\section*{Spinon Fermi surface with a U(1) gauge field: the assumption of an infinite spinon mean free path}

\textbf{Question.} One triangular layer of NaYbSe$_2$ is modelled by one spin-$\tfrac12$ per site. The spins are written as $\mathbf S_i=\tfrac12 f_i^\dagger\boldsymbol\sigma f_i$ with $f_i^\dagger f_i=1$, and the fermions (spinons) form a Fermi surface.

(a) Derive the low-temperature scaling laws for clean layers. [6]

(b) Identify where an infinite spinon mean free path $\ell$ enters, and find the gauge-field damping for finite $\ell$. [6]

(c) Derive the first correction to the heat capacity. [6]

(d) Evaluate it for the model layer. [4]

\textbf{Premises.} The exchange is decoupled into a uniform, spin-independent spinon hopping without background flux. The gauge field is taken to be deconfined and is treated to Gaussian order. The band is isotropic and parabolic with mass $m$, and the gauge wave vectors satisfy $q\ll k_F$. The field $\mathbf a$ shifts the spinon wave vector, $\mathbf k\to\mathbf k-\mathbf a$, so it has the unit of inverse length. Matsubara frequencies are written $\omega_n$; $F$ and $C$ are per unit area.

\subsection*{(a) Clean layers}

The spin operators do not change under $f_i\to e^{i\theta_i}f_i$. The phase of the hopping, $f_i^\dagger e^{ia_{ij}}f_j$, therefore acts as a U(1) gauge field. It has no stiffness of its own in this model; its action comes from the spinons.

\emph{Stiffness.} A static flux density $b=|\nabla\times\mathbf a|$ gives Landau levels with spacing $\hbar^2b/m$ and degeneracy $b/2\pi$ per area and spin. For a thermal energy large against the spacing and small against $E_F$, the Euler--Maclaurin formula gives a rise $\hbar^2b^2/(24\pi m)$ of the grand potential. Setting this equal to $\tfrac12\chi b^2$ gives
\begin{equation}
\chi=\frac{\hbar^2}{12\pi m}.
\end{equation}

\emph{Damping.} Part (b) shows that for $\ell\to\infty$ and $|\omega_n|\ll v_Fq$ the transverse propagator is
\begin{equation}
D(q,i\omega_n)=\frac{1}{\chi q^2+\gamma|\omega_n|/q},\qquad \gamma=\frac{\hbar k_F}{\pi}.
\end{equation}
The two terms balance at $\omega\propto q^3$, so $z=3$.

\emph{Self-energy.} At one-loop order the integral over the spinon momentum normal to the Fermi surface leaves
\begin{equation}
|\Sigma(i\omega)|\propto\int_0^{|\omega|}d\omega'\int_0^\infty\frac{q\,dq}{\chi q^3+\gamma\omega'}\propto\int_0^{|\omega|}\frac{d\omega'}{\omega'^{1/3}}\propto|\omega|^{2/3}.
\end{equation}

\emph{Heat capacity.} The Gaussian free energy is $\tfrac12k_BT\sum_n\ln D^{-1}$, summed over $\mathbf q$. Continuation $|\omega_n|\to-i\omega$ gives its temperature-dependent part,
\begin{equation}
F=-\frac{\hbar}{\pi}\int_0^\infty\frac{d\omega}{e^{\hbar\omega/k_BT}-1}\int\frac{d^2q}{(2\pi)^2}\arctan\frac{\gamma\omega}{\chi q^3}.
\end{equation}
With $q=(\gamma\omega/\chi)^{1/3}x$ the wave-vector integral contains
\begin{equation}
\int_0^\infty x\arctan(x^{-3})\,dx=\frac{\pi}{2},
\end{equation}
and equals $\tfrac14(\gamma\omega/\chi)^{2/3}$. Define the thermal wave vector by
\begin{equation}
q_T^3=\frac{\gamma k_BT}{\hbar\chi}=6k_F^3\,\frac{k_BT}{E_F}.
\end{equation}
The frequency integral and $C=-T\,\partial^2F/\partial T^2$ then give
\begin{equation}
C_0=\frac{5}{18\pi}\,\Gamma(\tfrac53)\,\zeta(\tfrac53)\,k_B\,q_T^2\propto T^{2/3}.
\end{equation}
The mean-field spinon term is linear in $T$ and vanishes faster as $T\to0$.

In three dimensions, with the same form of $D$, the wave-vector integral up to a cutoff $\Lambda$ is
\begin{equation}
\int_0^\Lambda q^2\arctan\frac{A}{q^3}\,dq\simeq\frac A3\left(1+\ln\frac{\Lambda^3}{A}\right),\qquad A=\frac{\gamma\omega}{\chi}\ll\Lambda^3.
\end{equation}
Hence the leading term of $F$ is proportional to $-T^2\ln(1/T)$, and $C\propto T\ln(1/T)$.

\emph{Marks:} 2 for the propagator and $z$, 1 for the self-energy, 2 for $C_0$, 1 for three dimensions.

\subsection*{(b) Where the mean free path enters}

The factor $1/q$ in the damping assumes that a spinon crosses a wavelength of the gauge field without being scattered. Now let static disorder scatter spinons isotropically at a rate $1/\tau=v_F/\ell$, with $k_F\ell\gg1$. Take $\chi$ at its clean value, and leave out random gauge flux and localisation.

Let $\mathbf q$ lie along $x$ and the field $e=-\partial_ta$ along $y$. The force on a spinon is $\hbar e$. Write the change of the distribution as $(-\partial f_0/\partial\varepsilon)\,g(\theta)$, where $\theta$ is the angle of the velocity to $\mathbf q$. The linearised Boltzmann equation at frequency $\omega$ is
\begin{equation}
\left(\frac1\tau-i\omega+iv_Fq\cos\theta\right)g=\hbar e\,v_F\sin\theta+\frac{\langle g\rangle}{\tau}.
\end{equation}
The source is odd in $\theta$, so $g$ is odd and $\langle g\rangle=0$: in-scattering drops out. With the density of states $N=m/(\pi\hbar^2)$ for both spins, the current is $j=N\langle\hbar v_F\sin\theta\,g\rangle=\sigma e$. On the Matsubara axis put $s=1/\tau+|\omega_n|$ and $X=v_Fq/s$. The angular average needed is
\begin{equation}
\left\langle\frac{\sin^2\theta}{1+X^2\cos^2\theta}\right\rangle=\frac{\sqrt{1+X^2}-1}{X^2},
\end{equation}
and it gives
\begin{equation}
\sigma(q,i\omega_n)=\frac{\gamma}{q}\left(\sqrt{1+\frac1{X^2}}-\frac1X\right)=\frac{\gamma}{q}\left(1-\frac{1/\tau+|\omega_n|}{v_Fq}+\dots\right).
\end{equation}
The damping term in $D^{-1}$ is $|\omega_n|\sigma$. The limit $X\to\infty$ returns the clean form used in (a).

At first order the two corrections add. The one in $|\omega_n|$ is present in clean layers too; the one due to disorder is $-1/(q\ell)$. Keeping the disorder alone,
\begin{equation}
D^{-1}=\chi q^2+\frac{\gamma|\omega_n|}{q}\,G(q\ell),\qquad G(x)=\sqrt{1+x^{-2}}-x^{-1}.
\end{equation}
For $q\ell\ll1$, $G\to q\ell/2$. The damping coefficient then no longer depends on $q$, and $z$ changes from 3 to 2.

$q\ell$ is varied in the plot of the damping coefficient $\gamma G(q\ell)/q$, which is divided by $\gamma\ell$, with $\gamma$ and $\ell$ held fixed. For large $q\ell$ the curve approaches the clean form $1/(q\ell)$, and for small $q\ell$ it levels off at $1/2$. The two limiting forms cross at $q\ell=2$, and the full coefficient lies below both.

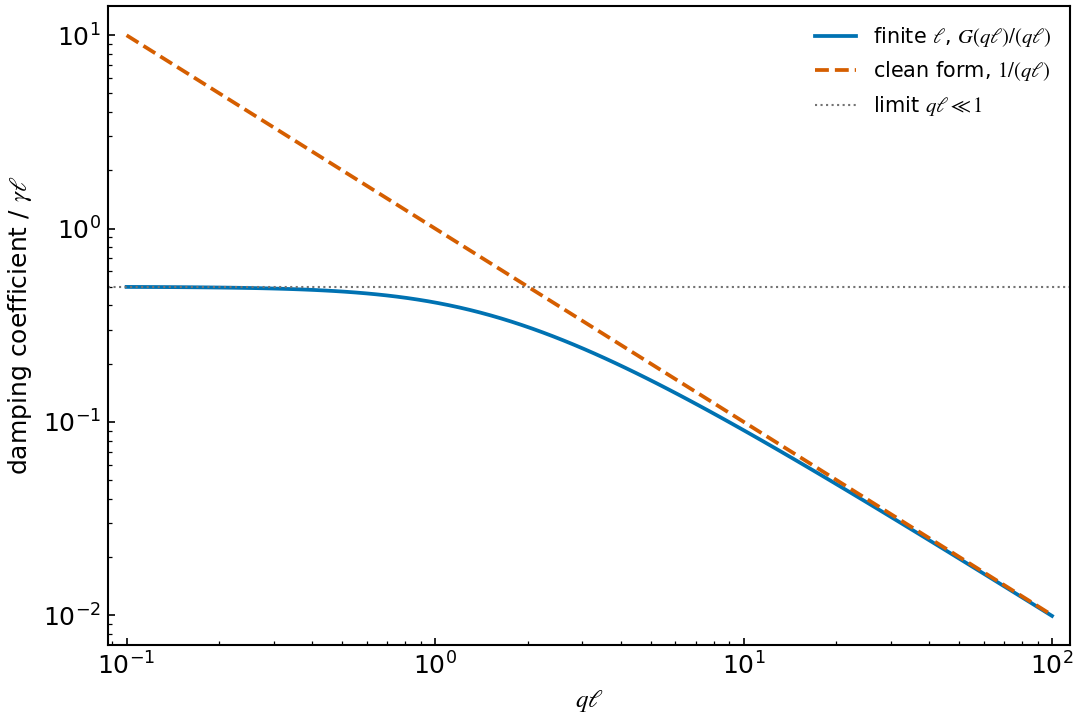

\emph{Marks:} 1 for locating the assumption, 2 for the Boltzmann equation with $\langle g\rangle=0$, 2 for the average, 1 for the expansion.

\subsection*{(c) First correction to the heat capacity}

Insert $G\simeq1-1/(q\ell)$ in the arctangent of $F$ and expand to first order in $1/\ell$. With $A=\gamma\omega/\chi$ the wave-vector integral changes by
\begin{equation}
-\frac{1}{2\pi\ell}\int_0^\infty\frac{A\,q^3}{q^6+A^2}\,dq=-\frac{A^{1/3}}{2\pi\ell}\cdot\frac{\pi}{3\sqrt3}=-\frac{A^{1/3}}{6\sqrt3\,\ell}.
\end{equation}
The integral converges at both ends. The free energy changes by
\begin{equation}
\delta F=+\frac{k_BT\,q_T}{6\sqrt3\,\pi\,\ell}\,\Gamma(\tfrac43)\,\zeta(\tfrac43)\propto T^{4/3}.
\end{equation}
Two derivatives bring a factor $\tfrac43\cdot\tfrac13$, so
\begin{equation}
\delta C=-\frac{2}{27\sqrt3\,\pi}\,\Gamma(\tfrac43)\,\zeta(\tfrac43)\,\frac{k_B\,q_T}{\ell}\propto-\frac{T^{1/3}}{\ell}.
\end{equation}
Division by $C_0$ gives the result
\begin{equation}
\frac{\delta C}{C_0}=-\frac{\kappa}{q_T\ell},\qquad
\kappa=\frac{4}{15\sqrt3}\,\frac{\Gamma(\frac43)\,\zeta(\frac43)}{\Gamma(\frac53)\,\zeta(\frac53)},
\end{equation}
with $\kappa=$ 0.258. Disorder weakens the damping, so the gauge modes relax faster and hold less entropy at a given temperature. The relative correction varies as $T^{-1/3}$ and grows on cooling.

\emph{Marks:} 2 for the wave-vector integral, 2 for $\delta C$ with its sign, 2 for the ratio and its temperature dependence.

\subsection*{(d) Size in the model layer}

The following parameters are assumed for the model: lattice spacing $a=$ 0.4 nm, spinon Fermi energy $E_F=$ 2 meV and mean free path $\ell=$ 4 nm. The numbers below are therefore those of the model, not measured properties of NaYbSe$_2$.

The area per site is $\sqrt3a^2/2$. One fermion per site, shared by two spin states, gives
\begin{equation}
k_F=\sqrt{\frac{4\pi}{\sqrt3\,a^2}},
\end{equation}
which is 6.73 nm$^{-1}$. Thus $k_F\ell=$ 26.9, in keeping with the premise $k_F\ell\gg1$.

At $T=$ 0.05 K the thermal wave vector is $q_T=$ 1.58 nm$^{-1}$, and $q_T\ell=$ 6.32. The clean gauge contribution is $C_0=$ 0.0587 $k_B$ per site. The first correction lowers it by 4.09 \%. Integrating the free energy numerically with the full function $G$ gives a reduction of 4.08 \%, which confirms the first-order result at this temperature.

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $q_T\ell$ & $-\delta C/C_0$ (\%) \\
\hline
0.02 & 4.66 & 5.54 \\
0.05 & 6.32 & 4.09 \\
0.1 & 7.96 & 3.24 \\
\end{tabular}
\end{center}

The clean correction in $|\omega_n|$ can be compared with the disorder term at the thermal frequency $k_BT/\hbar$. Their ratio is $k_BT\tau/\hbar=$ 0.029 at $T=$ 0.05 K, so disorder gives the larger change of the damping there.

The expansion parameter $1/(q_T\ell)$ reaches one at
\begin{equation}
T^*=\frac{E_F}{6k_B(k_F\ell)^3},
\end{equation}
which is 0.198 mK for the assumed parameters. All temperatures in the table lie above $T^*$. In this model the gauge contribution therefore follows the clean law $C_0\propto T^{2/3}$ at these temperatures with a reduction of a few percent, while for $T\ll T^*$ the thermal gauge modes enter the regime $z=2$.

\emph{Marks:} 1 for $k_F$, 1 for $q_T\ell$, 1 for the correction, 1 for $T^*$.